\section*{Premises and conventions}

I derive how the specular Jones and Mueller matrices of two stacked line gratings depend on their overlay $\delta$ when the plane of incidence is parallel to the lines. The lines run along $y$ and are infinitely long, both gratings have the period $P$ along $x$, and $z$ points up into a uniform transparent ambient. The medium below the stack is uniform too. Fields vary as $e^{-i\omega t}$. All media are linear, local, isotropic and nonmagnetic, so that
\begin{equation}\label{eq:wave}
\nabla\times\nabla\times\mathbf E=\frac{\omega^2}{c^2}\,\varepsilon\,\mathbf E,
\qquad
\mathbf H=\frac{\nabla\times\mathbf E}{i\omega\mu_0}.
\end{equation}
I write the relative permittivity as
\begin{equation}\label{eq:eps}
\varepsilon_\delta(x,z)=\varepsilon_b(z)+f_1(x,z)+f_2(x-x_0-\delta,z).
\end{equation}
Here $\varepsilon_b$ describes the unpatterned layers and $f_1$, $f_2$ the two gratings. Each $f_j$ is even and $P$-periodic in its first argument. The nominal offset $x_0$ is $0$ for lines above lines and $P/2$ for interleaved lines.

The incident plane wave has the wavenumber $k$ in the ambient and makes an angle $0\le\theta<\pi/2$ with the normal. For the incident (i) and specularly reflected (r) waves I choose
\begin{equation}\label{eq:basis}
\begin{aligned}
\hat{\mathbf k}^{\rm i}&=(0,\sin\theta,-\cos\theta), &\quad \mathbf e_p^{\rm i}&=(0,\cos\theta,\sin\theta),\\
\hat{\mathbf k}^{\rm r}&=(0,\sin\theta,\cos\theta), &\quad \mathbf e_p^{\rm r}&=(0,-\cos\theta,\sin\theta),
\end{aligned}
\end{equation}
with $\mathbf e_s=(1,0,0)$ for both, so that $\mathbf e_p=\mathbf e_s\times\hat{\mathbf k}$.

Since the incident wave vector has no $x$ component, I seek fields that are $P$-periodic in $x$ and vary as $e^{iky\sin\theta}$. Outside the stack the scattered field is then a sum of orders with $x$ wavenumbers $2\pi m/P$, each required to travel or decay away from the stack. I take as a premise that this problem has a unique solution for each incident wave. The incident amplitudes $a=(a_p,a_s)^T$ and those of the reflected order $m=0$, $b=(b_p,b_s)^T$, both referred to the origin, define the Jones matrix:
\begin{equation}\label{eq:jones}
b=J(\delta)\,a,\qquad
J=\begin{pmatrix}r_{pp}&r_{ps}\\ r_{sp}&r_{ss}\end{pmatrix}.
\end{equation}

\section*{Step 1: the mirror reverses the overlay}

Evenness gives $f_2(-x-x_0-\delta,z)=f_2(x+x_0+\delta,z)$. Because $2x_0$ is a multiple of $P$, this equals $f_2(x-x_0+\delta,z)$. With $f_1$ even as well,
\begin{equation}\label{eq:mirror}
\varepsilon_\delta(-x,z)=\varepsilon_{-\delta}(x,z).
\end{equation}

\section*{Step 2: the mirror maps solutions to solutions}

Let $\mathbf E$ solve the problem at overlay $\delta$. With $Q=\mathrm{diag}(-1,1,1)$ I define $\tilde{\mathbf E}(\mathbf r)=Q\,\mathbf E(Q\mathbf r)$. In the curl, each $x$ derivative and each $x$ component brings one minus sign. The $x$ component of the curl contains neither, and each term of the other two components contains one, so
\begin{equation}\label{eq:curl}
(\nabla\times\tilde{\mathbf E})(\mathbf r)=-Q\,(\nabla\times\mathbf E)(Q\mathbf r).
\end{equation}
A second curl cancels the sign. Equations \eqref{eq:wave} and \eqref{eq:mirror} then give
\begin{equation}
\nabla\times\nabla\times\tilde{\mathbf E}
=\frac{\omega^2}{c^2}\,\varepsilon_\delta(-x,z)\,\tilde{\mathbf E}
=\frac{\omega^2}{c^2}\,\varepsilon_{-\delta}(x,z)\,\tilde{\mathbf E}.
\end{equation}
The magnetic field is $\tilde{\mathbf H}(\mathbf r)=-Q\,\mathbf H(Q\mathbf r)$. Tangents of an interface go to tangents of its image, so the tangential fields stay continuous. The mirror exchanges the orders $m$ and $-m$ without changing their dependence on $y$ and $z$, which preserves the outgoing condition. By uniqueness, $\tilde{\mathbf E}$ is the solution at overlay $-\delta$ for the mirrored incident wave.

\section*{Step 3: parity of the Jones matrix}

The vectors in \eqref{eq:basis} have no $x$ component, so $Q$ leaves them unchanged, while $Q\mathbf e_s=-\mathbf e_s$. This is where the line-parallel mount enters: the mirrored wave arrives from the same direction as the original one. Its incident and specular amplitudes are $\sigma a$ and $\sigma b$, with $\sigma=\mathrm{diag}(1,-1)$. Step 2 therefore says that $J(-\delta)\,\sigma a=\sigma J(\delta)\,a$ for every $a$, and since $\sigma^2=1$,
\begin{equation}\label{eq:Jpar}
J(-\delta)=\sigma J(\delta)\,\sigma
=\begin{pmatrix}r_{pp}(\delta)&-r_{ps}(\delta)\\ -r_{sp}(\delta)&r_{ss}(\delta)\end{pmatrix}.
\end{equation}
Thus $r_{pp}$ and $r_{ss}$ are even in overlay, and $r_{ps}$ and $r_{sp}$ are odd. The odd pair vanishes at $\delta=0$. It also vanishes at $\delta=P/2$, because $P/2$ and $-P/2$ describe the same structure.

\section*{Step 4: parity of the Mueller matrix}

I define the Stokes parameters by $S_i=a^\dagger\tau_i a$, with
\begin{equation}
\tau_1=\begin{pmatrix}1&0\\0&1\end{pmatrix},\quad
\tau_2=\sigma,\quad
\tau_3=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\tau_4=\begin{pmatrix}0&-i\\ i&0\end{pmatrix},
\end{equation}
so that $S_4=2\,\mathrm{Im}(a_p^*a_s)$. The trace of $\tau_i\tau_j$ is $2$ for $i=j$ and $0$ otherwise, whence $aa^\dagger=\frac12\sum_jS_j\tau_j$. Inserting this into the reflected parameters $\mathrm{tr}(\tau_iJaa^\dagger J^\dagger)$ gives the Mueller matrix
\begin{equation}\label{eq:M}
M_{ij}=\tfrac12\,\mathrm{tr}\,(\tau_iJ\tau_jJ^\dagger).
\end{equation}
The matrix $\sigma$ commutes with $\tau_1$, $\tau_2$ and anticommutes with $\tau_3$, $\tau_4$. Substituting \eqref{eq:Jpar} into \eqref{eq:M} and cycling the trace replaces each $\tau$ by $\sigma\tau\sigma$, so
\begin{equation}\label{eq:Mpar}
M(-\delta)=D\,M(\delta)\,D,\qquad D=\mathrm{diag}(1,1,-1,-1).
\end{equation}
The two diagonal $2\times2$ blocks are even and cannot distinguish $\delta$ from $-\delta$. The two off-diagonal blocks are odd and vanish at zero overlay. For $M_{11}>0$ the normalized elements $m_{ij}=M_{ij}/M_{11}$ have the same parities. Written out from \eqref{eq:M}, the eight odd elements are
\begin{equation}\label{eq:blocks}
\begin{aligned}
M_{13}+iM_{14}&=r_{pp}r_{ps}^*+r_{sp}r_{ss}^*,\\
M_{23}+iM_{24}&=r_{pp}r_{ps}^*-r_{sp}r_{ss}^*,\\
M_{31}+iM_{41}&=r_{pp}^*r_{sp}+r_{ps}^*r_{ss},\\
M_{32}+iM_{42}&=r_{pp}^*r_{sp}-r_{ps}^*r_{ss}.
\end{aligned}
\end{equation}

\section*{Step 5: the linear term and two cases where it is absent}

I add the premise that $J$ is three times continuously differentiable near $\delta=0$. Parity then gives $r_{ps}=c_{ps}\delta+O(\delta^3)$ and $r_{pp}=r_{pp}(0)+O(\delta^2)$, and likewise for $r_{sp}$ and $r_{ss}$. The sum of the first two lines of \eqref{eq:blocks} becomes
\begin{equation}
M_{13}+M_{23}+i(M_{14}+M_{24})=2r_{pp}(0)\,c_{ps}^*\,\delta+O(\delta^3).
\end{equation}
If $r_{pp}(0)\,c_{ps}\ne0$, at least one of these four elements has a nonzero slope and gives both the size and the sign of a small overlay. A further symmetry can force $c_{ps}=c_{sp}=0$, as it does in two cases.

The first is normal incidence. At $\theta=0$ the mirror $y\to-y$ preserves both the structure and the incident direction, and it multiplies the amplitudes by $-\sigma$. The argument of Steps 2 and 3 gives $J(\delta)=\sigma J(\delta)\sigma$, so $r_{ps}=r_{sp}=0$ at every overlay.

The second is pitch walking of identical lines on one level, for which $f_1=f_2$ and $x_0=P/2$. Equation \eqref{eq:eps} then gives
\begin{equation}\label{eq:shift}
\varepsilon_\delta(x+x_0+\delta,z)=\varepsilon_{-\delta}(x,z).
\end{equation}
A translation along $x$ changes neither the incident wave nor the order $m=0$, so $J(-\delta)=J(\delta)$. The cross-polar coefficients are now both even and odd, and hence zero for every $\delta$. Pitch walking can therefore appear in the off-diagonal blocks only if the two populations of lines differ.

\section*{Step 6: a model with a nonzero slope}

I take two interleaved rows of fins in vacuum, with no substrate and a real permittivity $\varepsilon>1$. Fin $j$ has an elliptical cross-section of width $w$ and height $h_j$ and rests on $z=0$. The centres lie at $(x,z)=(0,h_1/2)$ and $(P/2+\delta,h_2/2)$, so the rows are stacked with a vertical offset $d=(h_2-h_1)/2$. Two further premises define the model. Each fin acts as a line dipole at its centre, driven by the field there. I keep the lowest order in $k$, so the dipoles follow from electrostatics in the uniform incident field $\mathbf E_0$ and radiate as a single sheet at $z=0$.

I write the dipole moment per unit length as $\varepsilon_0\mathbf q_j$. The electrostatic solution for an elliptical cylinder gives the ratio of $\mathbf q_j$ to the driving field along each axis $\nu$:
\begin{equation}\label{eq:alpha}
\alpha_{j\nu}=\frac{\pi wh_j}{4}\,\frac{\varepsilon-1}{1+L_{j\nu}(\varepsilon-1)},\qquad
(L_{jx},L_{jy},L_{jz})=\Bigl(\frac{h_j}{w+h_j},\,0,\,\frac{w}{w+h_j}\Bigr).
\end{equation}
A line dipole with real components has the potential $(q_xx+q_zz)/[2\pi(x^2+z^2)]$. With $\zeta=x+iz$, its field obeys $E_x-iE_z=(q_x+iq_z)/(2\pi\zeta^2)$. I sum this over a row using $\sum_n(\zeta-nP)^{-2}=(\pi/P)^2/\sin^2(\pi\zeta/P)$, which is even in $\zeta$, so the two rows act on each other with the same coefficient $g$. For a fin's own row I use $\sum_{n\ne0}n^{-2}=\pi^2/3$ and call the coefficient $g_0$:
\begin{equation}\label{eq:g}
g_0=\frac{\pi}{6P^2},\qquad
g=g'+ig''=\frac{\pi}{2P^2\cos^2[\pi(\delta+id)/P]}.
\end{equation}
The other row thus supplies $E_x=g'q_x-g''q_z$ and $E_z=-g''q_x-g'q_z$, and the own row supplies $g_0q_x$ and $-g_0q_z$. With $B_{jx}=1/\alpha_{jx}-g_0$ and $B_{jz}=1/\alpha_{jz}+g_0$, self-consistency requires
\begin{equation}\label{eq:K}
K\begin{pmatrix}q_{1x}\\q_{1z}\\q_{2x}\\q_{2z}\end{pmatrix}
=\begin{pmatrix}E_{0x}\\E_{0z}\\E_{0x}\\E_{0z}\end{pmatrix},\qquad
K=\begin{pmatrix}
B_{1x}&0&-g'&g''\\
0&B_{1z}&g''&g'\\
-g'&g''&B_{2x}&0\\
g''&g'&0&B_{2z}
\end{pmatrix}.
\end{equation}
I define the sheet tensor $A$, a length, by $(\mathbf q_1+\mathbf q_2)/P=A\mathbf E_0$. It is symmetric because $K$ is. Uniform polarization along $y$ carries no bound charge, so $A_{yy}=(\alpha_{1y}+\alpha_{2y})/P$ and $A_{xy}=A_{yz}=0$.

With $u=\pi d/P$, expansion of \eqref{eq:g} in $\delta$ gives
\begin{equation}
g'=g_1+O(\delta^2),\qquad g_1=\frac{\pi}{2P^2\cosh^2u},\qquad
g''=\frac{\pi^2\tanh u}{P^3\cosh^2u}\,\delta+O(\delta^3).
\end{equation}
At $\delta=0$ the $x$ and $z$ equations separate. The moments of row 1 per unit field along $x$ and along $z$ are
\begin{equation}
X_1=\frac{B_{2x}+g_1}{B_{1x}B_{2x}-g_1^2},\qquad
Z_1=\frac{B_{2z}-g_1}{B_{1z}B_{2z}-g_1^2},
\end{equation}
and $X_2$, $Z_2$ follow by exchanging the rows. To first order, $K^{-1}$ changes by $-K^{-1}\Delta K\,K^{-1}$, where $\Delta K$ holds the entries $g''$. Taking $\Delta K$ between $(X_1,0,X_2,0)$ and $(0,Z_1,0,Z_2)$ gives $g''(X_1Z_2+X_2Z_1)$, so
\begin{equation}\label{eq:slope}
A_{xz}=\Gamma\delta+O(\delta^3),\qquad
\Gamma=-\frac{\pi^2\tanh u}{P^4\cosh^2u}\,(X_1Z_2+X_2Z_1).
\end{equation}
When all four $B$ exceed $g_1$, the $X_j$ and $Z_j$ are positive, and $\Gamma$ is nonzero for $d\ne0$, with the sign of $-d$.

The sheet polarization $\boldsymbol\Pi$ radiates according to $(\nabla^2+k^2)\mathbf E=-(k^2+\nabla\nabla\cdot)\boldsymbol\Pi/\varepsilon_0$. The outgoing Green function in $z$ is $ie^{ik_z|z|}/(2k_z)$, with $k_z=k\cos\theta$. Above the sheet the gradient term points along $\hat{\mathbf k}^{\rm r}$ and drops out on projection onto the two polarizations. Hence $r_{\mu\nu}=i\kappa\,\mathbf e_\mu^{\rm r}\cdot A\,\mathbf e_\nu^{\rm i}$ with $\kappa=k/(2\cos\theta)$, or
\begin{equation}\label{eq:Jmodel}
J=i\kappa\begin{pmatrix}\ell_p&\ell_c\\ \ell_c&\ell_s\end{pmatrix},\quad
\ell_p=A_{zz}\sin^2\theta-A_{yy}\cos^2\theta,\quad
\ell_s=A_{xx},\quad
\ell_c=A_{xz}\sin\theta.
\end{equation}
The cross-polar term vanishes for $\theta=0$ and for $h_1=h_2$, as Step 5 requires. Equations \eqref{eq:M} and \eqref{eq:blocks} give
\begin{equation}\label{eq:m}
m_{13}=m_{31}=\frac{2\ell_c(\ell_p+\ell_s)}{\ell_p^2+\ell_s^2+2\ell_c^2},\qquad
m_{23}=m_{32}=\frac{2\ell_c(\ell_p-\ell_s)}{\ell_p^2+\ell_s^2+2\ell_c^2}.
\end{equation}
The other four odd elements are zero in this model because the three lengths are real.

\section*{Numerical illustration: double-patterned silicon fins}

I assume the model dimensions $P=100$ nm, $w=8$ nm, $h_1=20$ nm and $h_2=24$ nm, so that $d=2.0$ nm. I count the pitch walk as the displacement of the second row, $\delta=1$ nm, which makes the fin spacings alternate between 51 nm and 49 nm. The light arrives at 70 degrees with a wavelength of 1550 nm. Its photon energy, 0.800 eV, lies below the compiled silicon band gap of 1.12 eV (Wing 2021). As a model assumption I use the compiled static dielectric constant of silicon, $\varepsilon=11.7$ (Ioffe Institute), at this wavelength. The results are those of the dipole-sheet model with these parameters.

Equations \eqref{eq:alpha} to \eqref{eq:K} give $A_{xx}=3.46$ nm, $A_{yy}=29.6$ nm, $A_{zz}=7.14$ nm and $A_{xz}=-0.756$ pm. All four $B$ exceed $g_1$, and the linear term \eqref{eq:slope} reproduces $A_{xz}$ to 0.13 percent. From \eqref{eq:Jmodel}, $r_{pp}/i=0.0168$ and $r_{ss}/i=0.0205$, while $r_{ps}/i=r_{sp}/i=-4.21$ parts per million (ppm).

Equation \eqref{eq:m} yields $m_{13}=-446$ ppm and $m_{23}=44.1$ ppm. The slope at zero overlay, with $\ell_p$ and $\ell_s$ taken at $\delta=0$, is
\begin{equation}
\left.\frac{\partial m_{13}}{\partial\delta}\right|_{0}
=\frac{2\Gamma\sin\theta\,(\ell_p+\ell_s)}{\ell_p^2+\ell_s^2}
=-446\ \text{ppm/nm}.
\end{equation}
Solving \eqref{eq:K} again for the opposite walk leaves $r_{pp}$ and $r_{ss}$ unchanged and gives $m_{13}=446$ ppm and $m_{23}=-44.1$ ppm. For fins of unequal height these elements thus carry the sign of the walk. With $h_2=h_1$, equation \eqref{eq:shift} applies, and the same 1 nm walk leaves all eight off-diagonal-block elements at zero.

The angle of incidence sets both the size and the sign of the slope of $m_{13}$ at zero overlay, which I plot for four heights $h_2$ with $h_1=20$ nm, $P=100$ nm, $w=8$ nm and $\varepsilon=11.7$ held fixed. The slope vanishes at normal incidence for every height and at every angle for $h_2=h_1$, the two cases of Step 5, and it reverses when the second row is shorter than the first instead of taller. It also passes through zero where $\ell_p+\ell_s=0$, at 57.5 degrees for $h_2=24$ nm, and reaches its largest magnitude beyond that angle.

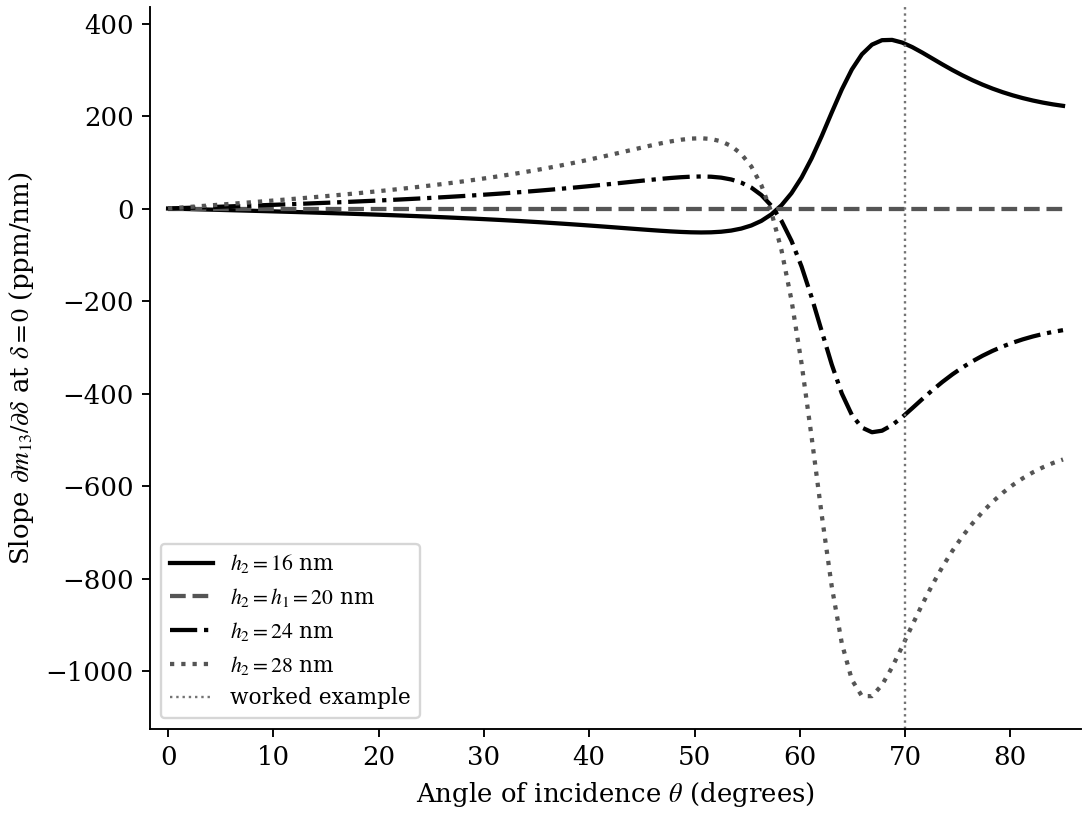

